**Resistance-limited local recombination and ideality humps****Model and conventions**

A scratch or laser-damaged spot on a passivated emitter is modelled as a local diode H in series with a constant resistance R. The undamaged area is an ideal diode 1 in parallel with this branch. Both see the same voltage V and the same temperature T. With q the elementary charge, k the Boltzmann constant and Vt = kT/q, the forward laws, written without the −1 term, are

I1 = I01 exp(V/Vt)
IH = I0H exp[(V − IH R)/(mH Vt)], with mH ≥ 1.

All parameters are positive and independent of V. The ideality of a current I is m = (I/Vt) dV/dI.

**General statement**

(a) The local current is IH = (mH Vt/R) W(z), with z = (I0H R/(mH Vt)) exp(V/(mH Vt)). Here W is the principal Lambert function, defined for z > 0 by W e^W = z.

(b) The local branch has ideality nH = mH + IH R/Vt. At IH R = mH Vt it has doubled from its low-current limit mH to 2mH.

(c) The total current I1 + IH has ideality m = (I1 + IH)/(I1 + IH/nH). It exceeds 2 exactly when I1 < (1 − 2/nH) IH. If this holds at some voltage and mH ≤ 2, then m(V) has a maximum above 2.

**Smallest model: mH = 1**

Two exponentials and one resistor suffice. Let w = IH R/Vt be the scaled voltage drop. Then m(V) has a single peak, whose position w and height follow from

I0H/I01 = e^w (w² + w − 1)
m_peak = (1 + w)²/(2 + w).

The peak exceeds 2 exactly when w > √3, that is, when I0H/I01 > (2 + √3) e^√3 = 21.1. The height does not depend on R.

**Numbers**

Take T = 300 K, an assumed I01 = 10⁻¹² A and an assumed R = 1000 Ω. The assumed ratio I0H/I01 = 5e² = 36.9 places the peak at w = 2. There

V = Vt [2 + ln(2Vt/(I0H R))] = 418 mV
IH = 2Vt/R = 5.17 × 10⁻⁵ A
I1 = IH/5 = 1.03 × 10⁻⁵ A.

The general statement gives the same point. At this voltage z = 2e², so W = 2 and nH = 3. Part (c) then gives m = (1/5 + 1)/(1/5 + 1/3) = 9/4, equal to (1 + 2)²/(2 + 2).

Values along the curve:

w = 1: V = 374 mV, nH = 2, m = 1.87
w = 2: V = 418 mV, nH = 3, m = 2.25
w = 3: V = 454 mV, nH = 4, m = 1.94
w = 4: V = 487 mV, nH = 5, m = 1.48

At w = 1 the branch ideality has doubled, but the total ideality is still below 2 because the ideal diode carries part of the current.

Total-current ideality m is plotted against V for the assumed R = 1000 Ω and for resistances ten times smaller and ten times larger, with mH = 1, T = 300 K, I01 = 10⁻¹² A and I0H/I01 = 36.9 held fixed. Each curve has a single peak above 2. A larger R moves the peak to lower voltage and leaves its height unchanged.

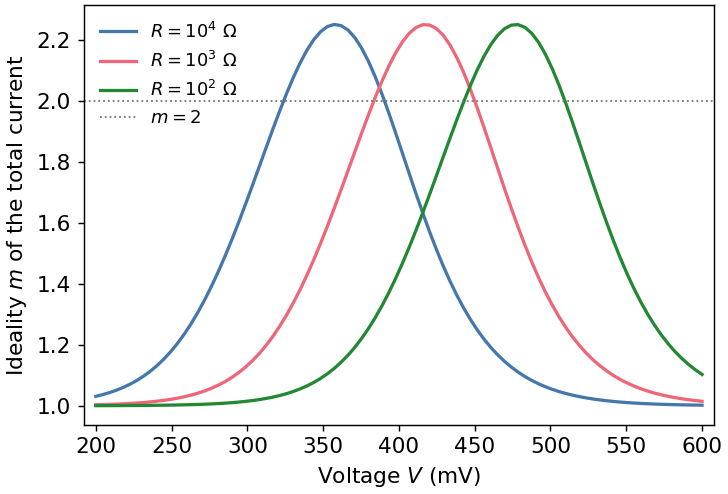

**Proof of the general statement**

Set w = IH R/(mH Vt). The local diode law becomes w e^w = z, which gives (a). Solving the same law for voltage gives

V = IH R + mH Vt ln(IH/I0H).

Hence IH dV/dIH = IH R + mH Vt, and division by Vt gives (b).

The slopes of the two currents are dI1/dV = I1/Vt and dIH/dV = IH/(nH Vt). Adding them and inserting the sum in the definition of m gives (c). Since the denominator is positive, m > 2 is equivalent to I1 + IH > 2I1 + 2IH/nH, which is the stated inequality.

For the maximum, write r = I1/IH. The two diode laws give r = C w^(mH−1) e^(mH w), with C > 0 independent of V. As V → −∞, w → 0 and m → mH. As V → ∞, r → ∞ and m → 1. If mH ≤ 2, both limits are at most 2, so a continuous m(V) that exceeds 2 somewhere has a maximum above 2.

**Proof for mH = 1**

Now r = (I01/I0H) e^w and nH = 1 + w, so

1/m = 1 − w/[(1 + w)(1 + r)].

Differentiating the logarithm of the subtracted fraction, with dr/dw = r, shows that dm/dw has the sign of

1/[w(1 + w)] − r/(1 + r),

and therefore the sign of 1 − r(w² + w − 1). This is positive for w ≤ (√5 − 1)/2. Beyond that point r(w² + w − 1) rises strictly from 0 to infinity, so the sign changes once, from plus to minus. Since V = Vt[w + ln(w Vt/(I0H R))] increases with w, m(V) also has one peak.

At the peak r = 1/(w² + w − 1), which is the stated ratio of saturation currents. Inserting it in 1/m gives 1/m_peak = (2 + w)/(1 + w)². The condition (1 + w)² > 2(2 + w) reduces to w² > 3. The ratio e^w (w² + w − 1) increases with w on the peak branch, which gives the threshold.

At fixed saturation currents w at the peak is fixed. A tenfold larger R therefore leaves the height unchanged, divides IH at the peak by ten and moves the peak down by Vt ln 10 = 59.5 mV.